\paragraph{The statement.}
Let the source of a pulsed discharge switch off at $t=0$, and let $\Gamma_i(t)$ and $\Gamma_n(t)$ be the numbers of positive ions and of radicals that strike unit area of the wafer per unit time. Both are incident fluxes: a radical is counted whether it is consumed or returns to the gas. Write $R(t)=\Gamma_i/\Gamma_n$ and $R_0=R(0)$. If the fluxes decay exponentially with constant rates $\nu_i>\nu_n$, a bias pulse of vanishing width meets a chosen ratio $R_*\le R_0$ at the delay
\begin{equation}
t_d=\frac{\ln(R_0/R_*)}{\nu_i-\nu_n},
\label{eq:delay}
\end{equation}
provided the source is still off at that time. Each rate is the reciprocal of the time in which its flux falls by a factor $e$. We abbreviate $\Delta=\nu_i-\nu_n$.

\paragraph{What the bias is taken to do.}
The bias is synchronised with the source and acts as a gate. By premise it raises the energy of the ions that arrive while it is applied and changes neither flux: it does not ionise the gas or heat the electrons, and the ions cross the sheath without delay. The pulse therefore samples the $R(t)$ of the unbiased afterglow.

\paragraph{The smallest model has two reservoirs.}
If both fluxes were fixed multiples of a single density, their ratio would be constant and no delay could change it. We therefore take two densities, $n_i$ and $n_n$. The model represents a CF$_4$ discharge over an SiO$_2$ wafer by one ion, CF$_3^+$ of mass $M_i$, and one radical, CF$_2$ of mass $M_n$. Electrons neutralise the ions, and there are no negative ions. The gas fills a volume $V$ bounded by an area $A$, wafer included, and each flux is uniform over that area. Put $\ell=V/A$.

The ions are cold and the electrons Maxwellian at a temperature $T_e$, held constant until the last two comments. Ions enter the sheath at the Bohm speed, with a density at the sheath edge equal to a fixed fraction $h$ of $n_i$. The radicals are taken to have an isotropic Maxwellian distribution at the gas temperature $T_g$, so their one-way flux is their density times a quarter of their mean speed. With $a=i,n$,
\begin{equation}
\Gamma_a=c_a n_a,\qquad
c_i=h\sqrt{\frac{k_BT_e}{M_i}},\qquad
c_n=\sqrt{\frac{k_BT_g}{2\pi M_n}} .
\label{eq:flux}
\end{equation}

\paragraph{Where the two rates come from.}
Every ion that strikes a surface is lost. A radical is lost with probability $s$ per impact, the same on the oxide and on the walls, and is also pumped away with a residence time $\tau_p$. There are no losses by reactions in the volume, and the surfaces release no radicals. The source creates particles at constant rates $G_a$ per unit volume while it is on. Dividing the particle balances by $V$ gives
\begin{equation}
\frac{dn_a}{dt}=G_a\,g(t)-\nu_a n_a,\qquad
\nu_i=\frac{c_i}{\ell},\qquad
\nu_n=\frac{s\,c_n}{\ell}+\frac{1}{\tau_p},
\label{eq:balance}
\end{equation}
where $g=1$ during the on-time $T_{\rm on}$ and $g=0$ during the off-time $T_{\rm off}$. The period is $T=T_{\rm on}+T_{\rm off}$.

\paragraph{Why the rates are subtracted.}
In the afterglow $g=0$, so $n_a(t)=n_a(0)e^{-\nu_a t}$. The speeds $c_a$ are constant, so each flux decays at the rate of its density, and
\begin{equation}
R(t)=\frac{c_i n_i(0)\,e^{-\nu_i t}}{c_n n_n(0)\,e^{-\nu_n t}}=R_0\,e^{-\Delta t}.
\label{eq:ratio}
\end{equation}
Setting $R(t_d)=R_*$ and taking the logarithm gives \eqref{eq:delay}, with no approximation within the model. The loss of radicals lowers the denominator and so slows the fall of the ratio. Omitting $\nu_n$ would shorten the calculated delay by the fraction $\nu_n/\nu_i$.

The condition $0\le t_d\le T_{\rm off}$ limits the accessible ratios to
\begin{equation}
R_0\,e^{-\Delta T_{\rm off}}\le R_*\le R_0 .
\label{eq:range}
\end{equation}
For equal rates \eqref{eq:ratio} stays at $R_0$ and the delay selects nothing. For $\nu_i<\nu_n$ the ratio rises, and \eqref{eq:delay} gives a positive delay for $R_*>R_0$.

\paragraph{Which ratio is $R_0$?}
A source left on continuously gives the densities $G_a/\nu_a$ and the ratio
\begin{equation}
R_{\rm cw}=\frac{c_iG_i\,\nu_n}{c_nG_n\,\nu_i}.
\end{equation}
Under pulsing, the density at turn-off must reproduce itself after one period. Solving \eqref{eq:balance} through one off-phase and one on-phase gives the condition
\begin{equation}
n_a(0)=n_a(0)\,e^{-\nu_aT}+\frac{G_a}{\nu_a}\left(1-e^{-\nu_aT_{\rm on}}\right),
\end{equation}
whose solution is
\begin{equation}
n_a(0)=\frac{G_a}{\nu_a}f_a,\qquad
f_a=\frac{1-e^{-\nu_aT_{\rm on}}}{1-e^{-\nu_aT}},\qquad
R_0=R_{\rm cw}\frac{f_i}{f_n}.
\label{eq:periodic}
\end{equation}
For equal on- and off-times the filling factor reduces to $f_a=1/(1+e^{-\nu_aT_{\rm on}})$, which increases with $\nu_a$. The faster species is then the closer to its continuous density at turn-off, and $R_0>R_{\rm cw}$. Using $R_{\rm cw}$ in place of $R_0$ would make the delay too short by $\ln(f_i/f_n)/\Delta$.

\paragraph{The model in numbers.}
The masses are $M_i=69$ amu and $M_n=50$ amu, and the source timing is $T_{\rm on}=250\ \mu\mathrm{s}$, $T_{\rm off}=250\ \mu\mathrm{s}$. The assumed parameters are $\ell=2$ cm, $h=0.3$, $k_BT_e=1$ eV, $T_g=400$ K, $s=0.1$, $\tau_p=0.05$ s, $G_i=5 \times 10^{15}\ \mathrm{cm^{-3}\,s^{-1}}$ and $G_n=10^{16}\ \mathrm{cm^{-3}\,s^{-1}}$. All numerical results below belong to this model and are not data on CF$_4$ or SiO$_2$.

Equations \eqref{eq:flux} and \eqref{eq:balance} give $c_i=355$ m/s and $c_n=103$ m/s, and hence
\begin{equation}
\nu_i=1.77 \times 10^{4}\ \mathrm{s^{-1}},\qquad
\nu_n=534\ \mathrm{s^{-1}},\qquad
\Delta=1.72 \times 10^{4}\ \mathrm{s^{-1}}.
\end{equation}
The filling factors are $f_i=0.988$ and $f_n=0.533$. The fluxes at turn-off are $\Gamma_i(0)=9.88 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}}$ and $\Gamma_n(0)=1.03 \times 10^{17}\ \mathrm{cm^{-2}\,s^{-1}}$, so that $R_0=0.0962$, compared with $R_{\rm cw}=0.0519$. The ratio halves every $\ln 2/\Delta=40.3\ \mu\mathrm{s}$, and the lower end of the range \eqref{eq:range} is $0.00130$.

For the target $R_*=0.01$ the delay is
\begin{equation}
t_d=131.6\ \mu\mathrm{s}.
\end{equation}
Omitting $\nu_n$ would shorten it by $3.01$ per cent. Replacing $R_0$ by $R_{\rm cw}$ would shorten it by $35.9\ \mu\mathrm{s}$.

\paragraph{How short is a short pulse?}
Let the pulse have width $w$ and centre $t_c$, and let it lie inside the afterglow: $w/2\le t_c\le T_{\rm off}-w/2$. The number of particles of each kind delivered per unit area during the pulse, the fluence, is
\begin{equation}
\Phi_a=\int_{t_c-w/2}^{t_c+w/2}\Gamma_a\,dt
=w\,\Gamma_a(t_c)\,S\!\left(\frac{\nu_aw}{2}\right),\qquad
S(x)=\frac{\sinh x}{x}.
\label{eq:fluence}
\end{equation}
We define the ratio seen by a finite pulse as $\Phi_i/\Phi_n$. It equals $R_*$ when
\begin{equation}
t_c=t_d+\frac{1}{\Delta}\ln\frac{S(\nu_iw/2)}{S(\nu_nw/2)}.
\label{eq:centre}
\end{equation}
The correction is independent of the target, so a pulse of fixed width shifts all delays by the same amount.

To bound the shift, use $d\ln S/dx=(x\cosh x-\sinh x)/(x\sinh x)$. In the numerator the coefficient of $x^{2k+1}$, for $k\ge1$, is $1/[(2k+1)(2k-1)!]$. It is positive and no larger than $1/[3(2k-1)!]$, the corresponding coefficient of $\frac13x^2\sinh x$. Hence $0<d\ln S/dx\le x/3$ for $x>0$. Integration from $\nu_nw/2$ to $\nu_iw/2$ and division by $\Delta$ yield
\begin{equation}
0<t_c-t_d\le\frac{(\nu_i+\nu_n)\,w^2}{24}.
\label{eq:bound}
\end{equation}
Thus \eqref{eq:delay} holds up to a term of second order in $w$ when the delay is measured to the centre of the pulse. Measuring it to the leading edge introduces the first-order term $-w/2$.

For $w=40\ \mu\mathrm{s}$ the shift is $1.213\ \mu\mathrm{s}$ and its bound is $1.218\ \mu\mathrm{s}$. The target above requires $t_c=132.8\ \mu\mathrm{s}$, with the bias switched on at $112.8\ \mu\mathrm{s}$. During this pulse the instantaneous ratio falls by the factor $e^{\Delta w}=1.99$. Keeping the instantaneous ratio near $R_*$ throughout the pulse is a separate requirement, $\Delta\,w\ll1$.

\paragraph{The radicals also arrive between bias pulses.}
The ratio $\Phi_i/\Phi_n$ counts both species during the pulse. Over a whole period the oxide receives the biased ion fluence $\Phi_i$ and the radical fluence $\Psi_n=\int_0^T\Gamma_n\,dt$. In the periodic state the left side of \eqref{eq:balance} integrates to zero over a period, which gives $\Psi_n=c_nG_nT_{\rm on}/\nu_n$. With \eqref{eq:periodic} and \eqref{eq:fluence},
\begin{equation}
\frac{\Phi_i}{\Psi_n}=R_{\rm cw}\,f_i\,\frac{w}{T_{\rm on}}\,
S\!\left(\frac{\nu_iw}{2}\right)e^{-\nu_it_c}.
\label{eq:dose}
\end{equation}
This ratio falls with the delay at the rate $\nu_i$, because moving the pulse leaves $\Psi_n$ unchanged. For the pulse just found it is $7.95 \times 10^{-4}$, while the ratio during the pulse is $0.01$. Equation \eqref{eq:delay} thus sets the composition of the flux at the time of the bias, and \eqref{eq:dose} gives the number of biased ions per incident radical over the cycle.

\paragraph{The model against the general statement.}
Drop the reservoirs and let the two fluxes be any positive, continuously differentiable functions of time. Define their instantaneous decay rates by $\lambda_a(t)=-d\ln\Gamma_a/dt$. Then $d\ln R/dt=-(\lambda_i-\lambda_n)$, and
\begin{equation}
\ln\frac{R_0}{R(t)}=\int_0^t\left[\lambda_i(t')-\lambda_n(t')\right]dt' .
\label{eq:general}
\end{equation}
If $\lambda_i-\lambda_n$ equals a constant $\Delta>0$, this is \eqref{eq:delay}. Conversely, if \eqref{eq:delay} holds for every delay in an interval starting at turn-off, the right side of \eqref{eq:general} equals $\Delta\,t$ there, and differentiation gives $\lambda_i-\lambda_n=\Delta$. A constant difference is therefore necessary and sufficient. The rates themselves may vary, since a time-dependent factor common to both fluxes cancels from $R$. The two-reservoir model meets the condition with $\lambda_a=\nu_a$.

\paragraph{The rates belong to fluxes, not to densities.}
The distinction matters when the electrons cool after turn-off. Let their temperature start at $T_{e0}>T_e$ and tend to $T_e$, and assume that the speed $c_i$ in \eqref{eq:flux} and \eqref{eq:balance} is replaced by
\begin{equation}
u(t)=c_i\,[1+y(t)],\qquad y(t)=(b-1)\,e^{-t/\tau},\qquad b=\sqrt{T_{e0}/T_e},
\end{equation}
with a relaxation time $\tau$. The symbols $c_i$, $\nu_i$ and $\Delta$ keep their values at the final temperature. We now treat $R_0$ as an initial datum, in place of \eqref{eq:periodic}, and leave the radicals unchanged. The ion balance $dn_i/dt=-\nu_i(1+y)\,n_i$ integrates to
\begin{equation}
n_i(t)=n_i(0)\exp\!\left[-\nu_it-(b-1)\,\nu_i\tau\left(1-e^{-t/\tau}\right)\right].
\end{equation}
The flux $\Gamma_i=u\,n_i$ decays at the rate
\begin{equation}
\lambda_i=\nu_i\,(1+y)+\frac{y}{\tau\,(1+y)},
\end{equation}
in which the first term is the decay of the density and the second is the fall of the Bohm speed. The difference $\lambda_i-\nu_n$ now depends on time, and \eqref{eq:general} gives
\begin{equation}
R(t)=K R_0\,e^{-\Delta t}\,Q(t),\qquad
K=\frac{e^{-(b-1)\nu_i\tau}}{b},\qquad
Q=(1+y)\,e^{\nu_i\tau y}.
\label{eq:cooling}
\end{equation}
The factor $Q$ decreases from $1/K$ at turn-off towards $1$. At late times $\ln R$ therefore approaches a straight line of slope $-\Delta$, whose intercept at $t=0$ is $\ln(KR_0)$.

\paragraph{The delay with cooling electrons.}
Since $R(t)$ in \eqref{eq:cooling} decreases steadily to zero, a target $R_*<R_0$ is met at a single time $t_*$, which must again lie within the off-time. Because $KQ<1$ for $t>0$, this time is earlier than $t_d$. Taking the logarithm of \eqref{eq:cooling} gives $t_*=t_K+\Delta^{-1}\ln Q(t_*)$, where $t_K$ is defined below. As $Q$ exceeds $1$ and decreases,
\begin{equation}
t_K=\frac{\ln(KR_0/R_*)}{\Delta},\qquad
t_K<t_*<t_K+\frac{\ln Q(t_K)}{\Delta}.
\label{eq:bracket}
\end{equation}

Assume $k_BT_{e0}=4$ eV and $\tau=20\ \mu\mathrm{s}$, and keep $R_0=0.0962$. Then $b=2.0$ and $K=0.351$. The table gives, in $\mu\mathrm{s}$, the delay at constant temperature, the two bounds \eqref{eq:bracket}, and the numerical root $t_*$ between them.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R_*$ & $t_d$ & $t_K$ & $t_*$ & upper bound \\
\hline
$0.02$ & $91.3$ & $30.4$ & $40.4$ & $46.4$ \\
$0.01$ & $131.6$ & $70.7$ & $72.8$ & $73.0$ \\
$0.005$ & $171.9$ & $111.0$ & $111.3$ & $111.3$ \\
\hline
\end{tabular}
\end{center}

In every row $t_d-t_K=-\Delta^{-1}\ln K=60.9\ \mu\mathrm{s}$, and the remainder $t_*-t_K$ shrinks as the target is lowered. A short pulse placed at the uncorrected $t_d$ for $R_*=0.01$ would see the ratio $0.00351$. With cooling electrons, \eqref{eq:delay} gives the delay once $R_0$ is replaced by the extrapolated ratio $KR_0$, with an error smaller than $\Delta^{-1}\ln Q(t_K)$.

The delay $t$ runs over the whole off-time in the figure, which shows $R(t)$ on a logarithmic scale, starting from $R_0=0.0962$, for electrons held at $k_BT_e=1$ eV and for electrons that cool to this value from $4$ eV with $\tau=20\ \mu\mathrm{s}$. With cooling the ratio falls faster at first and then approaches the line $KR_0e^{-\Delta t}$, which is parallel to the constant-temperature line and lower by the factor $K=0.351$. It therefore meets the target $R_*=0.01$ at $t_*=72.8\ \mu\mathrm{s}$, where it is already close to its asymptote, instead of at $t_d=131.6\ \mu\mathrm{s}$.

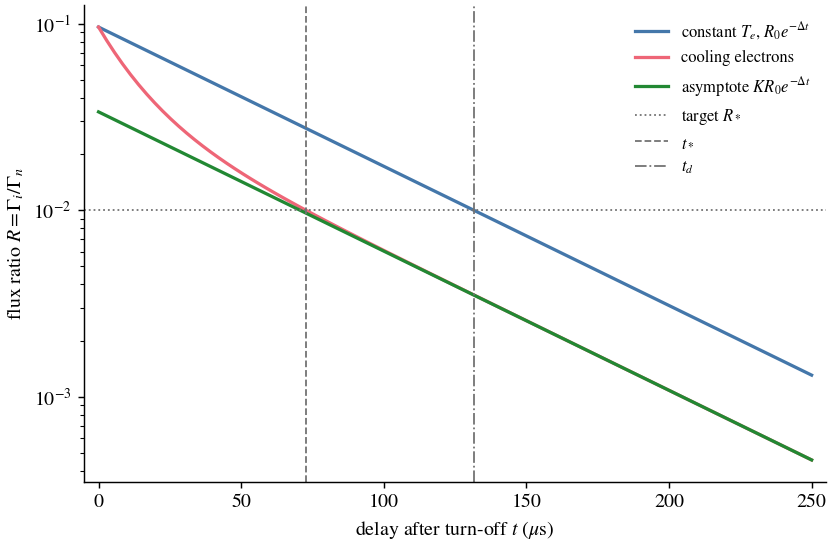

